Dear Martin,

The liquid front in your slit mould obeys z² = γh(cos a + cos b)t/(6η). Here z is the filled length, h the gap, γ the surface tension and η the viscosity of the liquid. The contact angles are a on the stamp and b on the substrate, and t is the time since the liquid entered. With equal pressures at the two ends, filling requires cos a + cos b > 0. I derive both statements below, check the law by an energy balance, and then put numbers into a model of a polyurethane prepolymer between PDMS and silicon dioxide.

PREMISES AND CONVENTIONS

The substrate is the plane y = 0 and the stamp is the plane y = h. Both walls are flat, parallel, rigid and impermeable. The liquid enters at x = 0 and moves towards positive x. The channel is so wide that I drop its side walls and treat every quantity as uniform across the width. Forces, energies and volumes are therefore given per unit width.

The inlet is fed from a reservoir at pressure p₀. The far end is open to gas at the same pressure p₀, and the gas flows out without resistance, so the gas touching the front is also at p₀. The channel is horizontal, and gravity is dropped.

The liquid is incompressible and Newtonian, with constant η and γ, so no curing takes place during the fill. It does not slip on the walls. Inertia is dropped, which makes the flow a balance of pressure and viscous forces at each instant.

Both contact angles are measured through the liquid, lie strictly between 0 and π, and keep constant values while the front moves. The pressure is taken as uniform along the liquid side of the front, so the front has the shape of a static meniscus.

Behind the front the flow is parallel to the walls. Close to the front it must rearrange, because the contact lines move while the liquid behind them adheres to the walls. I omit the extra pressure loss of that region and of the inlet, and I take the length over which viscous friction acts to be z itself. This slender-column description is applied from z = 0 onwards.

The filled length z is defined by volume: the liquid in the channel has the volume hz per unit width. For a curved front, z is thus the position of the front averaged over the gap.

STEP 1: THE PRESSURE BEHIND THE FRONT

Let the front be the curve x = m(y), with liquid at x < m(y) and gas at x > m(y). Write m′ for dm/dy and define

s(y) = m′/√(1 + m′²).

This s is the sine of the angle by which the front is tilted away from the y direction. The curvature of the front is ds/dy. It is positive when the front runs ahead at the walls and lags in the middle, that is, when it is hollow as seen from the gas. The pressure in the liquid is then below that in the gas, and the Young–Laplace law reads

p₀ − p_f = γ ds/dy,

where p_f is the liquid pressure just behind the front. The second curvature, across the width, vanishes because the front is uniform in that direction.

The contact angles fix s at the two walls. At the stamp, take the unit vector along the front that points from the contact line into the gap. Its x and y components are −m′/√(1 + m′²) and −1/√(1 + m′²). The unit vector along the wall that points into the liquid has the components −1 and 0. The angle between these two vectors is a, so their scalar product gives

s(h) = cos a.

At the substrate the vector along the front that points into the gap has the components m′/√(1 + m′²) and 1/√(1 + m′²). The vector along the wall into the liquid is again (−1, 0). Their scalar product is cos b, which gives

s(0) = −cos b.

The sign differs from that at the stamp because the gap lies above one wall and below the other.

Now integrate the Young–Laplace law from y = 0 to y = h. The left side is uniform, so it is multiplied by h, and the right side gives γ[s(h) − s(0)]. Hence

p₀ − p_f = γ(cos a + cos b)/h.

I call this difference the capillary pressure P_c and abbreviate C = cos a + cos b, so that P_c = γC/h. Each wall contributes its own cosine, and a wall with an angle above π/2 contributes a negative one.

A front with these two angles does exist for every permitted pair. The uniform pressure difference makes s linear in y:

s(y) = −cos b + C y/h.

It runs between −cos b and cos a, so its magnitude stays below 1 and the slope m′ = s/√(1 − s²) is finite everywhere. For C ≠ 0, integrating this slope gives

m(y) = constant − (h/C)√(1 − s²),

which is an arc of a circle of radius h/|C|. At the stamp √(1 − s²) = sin a, and at the substrate it is sin b. The two contact lines are therefore displaced by

m(h) − m(0) = h(sin b − sin a)/(cos a + cos b) = h tan((b − a)/2).

The last form follows from writing both the difference of sines and the sum of cosines as products and cancelling the factor 2 cos((a + b)/2). For C = 0 the front is a straight line with slope cot a, and since b = π − a the same final expression holds. If the stamp has the larger angle, its contact line trails the one on the substrate by h tan((a − b)/2). This distance does not depend on time, so both contact lines move at the speed dz/dt.

STEP 2: THE FLOW BEHIND THE FRONT

The velocity has the single component u, along x. Incompressibility then gives ∂u/∂x = 0, so u depends on y and, through the moving front, on time. The force balance across the gap gives ∂p/∂y = 0, so the pressure depends on x and time. The force balance along the channel is

η ∂²u/∂y² = ∂p/∂x.

The left side does not depend on x and the right side does not depend on y. Both are therefore equal to one number at each instant, which I write as −G. The pressure falls linearly along the liquid, from p₀ at the inlet to p_f at the distance z, so

G = (p₀ − p_f)/z = P_c/z.

Integrating η ∂²u/∂y² = −G twice gives u = −Gy²/(2η) + c₁y + c₂. Adhesion at y = 0 requires c₂ = 0, and adhesion at y = h requires c₁ = Gh/(2η). The profile is

u(y) = G y(h − y)/(2η).

The integral of y(h − y) over the gap is h³/2 − h³/3 = h³/6. Dividing by h and including the factor G/(2η) gives the mean velocity

U = Gh²/(12η).

The contact angles do not appear in this step. Unlike walls change the drive, while the friction is that of a slit with two adhering walls.

STEP 3: THE MOTION OF THE FRONT

The volume entering per unit time and width is hU, and the liquid volume in the channel is hz. Conservation of volume gives h dz/dt = hU, or dz/dt = U. Insert G = P_c/z and P_c = γC/h:

dz/dt = h²P_c/(12ηz) = γhC/(12ηz).

Multiply by 2z. The left side becomes the derivative of z², and the right side becomes constant:

d(z²)/dt = γh(cos a + cos b)/(6η).

Integration with z = 0 at t = 0 gives the filling law

z² = γh(cos a + cos b) t/(6η).

For like walls, a = b = θ, the sum is 2 cos θ and the law becomes z² = γh cos θ t/(3η).

STEP 4: WHEN THE SLIT FILLS

The equation for d(z²)/dt decides the question for each sign of C. If C > 0, z² grows from zero and the front advances. If C = 0, z² stays at zero. If C < 0, the equation demands that z² decrease, which is impossible from z = 0, so the liquid does not enter. With equal end pressures, the slit therefore fills if and only if cos a + cos b > 0.

This condition can be stated in the angles themselves. The sum of cosines is the product

cos a + cos b = 2 cos((a + b)/2) cos((a − b)/2).

Since both angles lie strictly between 0 and π, half their difference lies strictly between −π/2 and π/2, and the second cosine is positive. The sign of the sum is that of cos((a + b)/2), which is positive exactly when a + b < π. A stamp with a > π/2 thus permits filling, provided that the substrate angle is less than π − a.

An applied pressure shifts the threshold. Let the inlet be held at p₀ + P while the far end remains at p₀. The pressure drop along the liquid is then P + P_c, and Steps 2 and 3 give

z² = h²(P + P_c) t/(6η) = (h²P + γhC) t/(6η).

Filling now requires P > −γC/h. When C is negative, this is the positive pressure that your press must exceed. When C is positive, the slit fills at P = 0, and any added pressure shortens the time.

STEP 5: A CHECK BY ENERGY

The factor 6 can be tested by a route that does not use the pressure at the front. For this check, let a and b be equilibrium angles that satisfy Young's equation. On each wall, the energy per area of the wall in gas minus that of the wall in liquid is then γ times the cosine of the angle on that wall. When the front advances by dz, liquid replaces gas on an area dz per unit width of both walls. The area of the front itself is constant because its shape is constant. The interfaces release energy at the rate

γ(cos a + cos b) U.

Pressure does no net work on the liquid in the channel at P = 0. The reservoir pushes liquid in at pressure p₀ with the work rate p₀hU, and the liquid pushes gas out against p₀ at the same rate.

The released energy is consumed by viscous friction. Per unit length of channel, the dissipation rate is the integral of η(∂u/∂y)² over the gap. With ∂u/∂y = G(h − 2y)/(2η), and with h³/3 for the integral of (h − 2y)², this is G²h³/(12η). Replacing G by 12ηU/h² turns it into 12ηU²/h. Over the length z the balance is

γC U = 12ηU² z/h.

For a moving front, division by U gives zU = γhC/(12η), which is the equation of motion of Step 3.

The same balance can be read as one of forces. The shear stress on each wall is 6ηU/h, so the two walls together hold the liquid back with the force 12ηUz/h per unit width. The capillary force that balances it is γ(cos a + cos b).

WHAT THE LAW GIVES YOU AT THE BENCH

First, the time to fill a channel of length L is

t_L = 6ηL²/[γh(cos a + cos b)].

It grows with the square of the length and falls inversely with the gap. Half the length is filled after a quarter of t_L. The front speed is dz/dt = z/(2t), so at the end of the fill the front moves at half the average speed L/t_L.

Second, the slope K = d(z²)/dt can be read without knowing how the fill began. Suppose that the front reaches z₁ at time t₁ after a start that the model does not describe, and that the premises hold from then on. Integrating from that point gives

z² = z₁² + K(t − t₁), with K = γh(cos a + cos b)/(6η).

A disturbed start shifts the straight line of z² against t and leaves its slope unchanged. Once γ, h and η are known, the sum of the cosines follows as 6ηK/(γh).

Third, the slopes of different wall pairs are related. A slit with two stamp walls has K_aa = γh cos a/(3η), and a slit with two substrate walls has K_bb = γh cos b/(3η). At the same gap and with the same liquid, the unlike slit has

K_ab = (K_aa + K_bb)/2.

If both angles are below π/2, all three slits fill by themselves, and this relation can be tested without a separate measurement of γ, η or either angle.

Fourth, the cosines must be averaged, not the angles. Suppose that you used the mean angle (a + b)/2 on both walls. You would replace the correct sum by 2 cos((a + b)/2) and so lose the factor cos((a − b)/2). For a slit that fills, the predicted time would be t_L cos((a − b)/2), which is too short whenever the angles differ.

Fifth, the law tells you how closely the stamp angle must be controlled. Differentiating t_L at fixed b gives

(1/t_L) dt_L/da = sin a/(cos a + cos b),

with a in radians. As the sum of cosines approaches zero from above, both the filling time and this relative sensitivity grow without bound.

NUMERICAL ILLUSTRATION

Take a slit of gap h = 2000 nm and length L = 0.2 cm, with a polyurethane prepolymer between a PDMS stamp and a silicon dioxide substrate. I model the liquid with an assumed surface tension γ = 0.04 N/m and an assumed viscosity η = 0.5 Pa s. The assumed contact angles are a = 70° on the stamp and b = 20° on the oxide. The results below belong to this model and are not measured properties of the three materials.

The sum of the angles is 90°, which is below 180°, so the slit fills without applied pressure. With this substrate angle, it would do so for any stamp angle below 160°.

The sum of the cosines is

cos a + cos b = 1.28.

The capillary pressure is

P_c = γ(cos a + cos b)/h = 2.56 × 10⁴ Pa.

The filling time is

t_L = 6ηL²/[γh(cos a + cos b)] = 117 s.

When the front reaches the end, its speed is L/(2t_L) = 8540 nm/s. The contact line on the stamp trails that on the oxide by h tan((a − b)/2) = 933 nm, which is less than one thousandth of L.

Using the mean angle on both walls would have given 106 s, which is too short by the factor cos((a − b)/2) = 0.906. To first order, raising the stamp angle by one degree lengthens the fill by 1.28 percent.

The plot below shows the filling time against the stamp angle a, from the full law and from the mean angle, with b = 20°, h = 2000 nm, L = 0.2 cm, γ = 0.04 N/m and η = 0.5 Pa s held fixed. The curves touch where the two walls are alike, at a = 20°, and elsewhere the mean angle gives too short a time. Both times climb steeply as a approaches the filling limit of 160°, which lies just beyond the right edge.

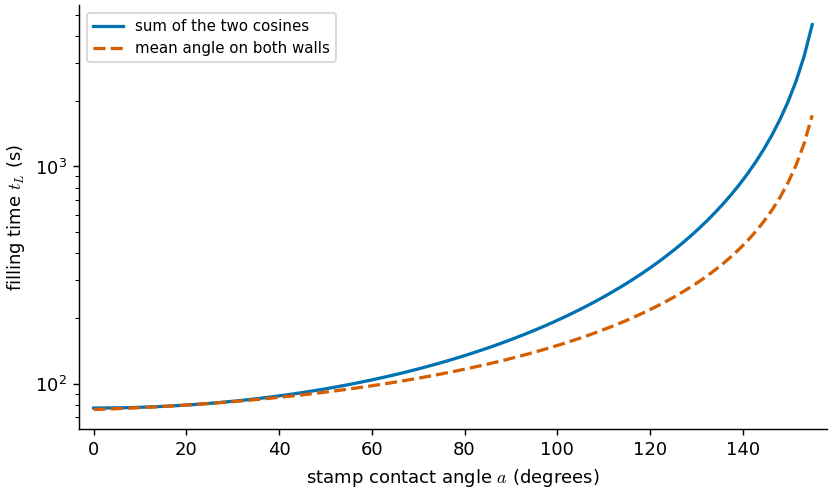

For this model slit, then, the time to allow before curing is at least t_L = 117 s.

Yours,
Clara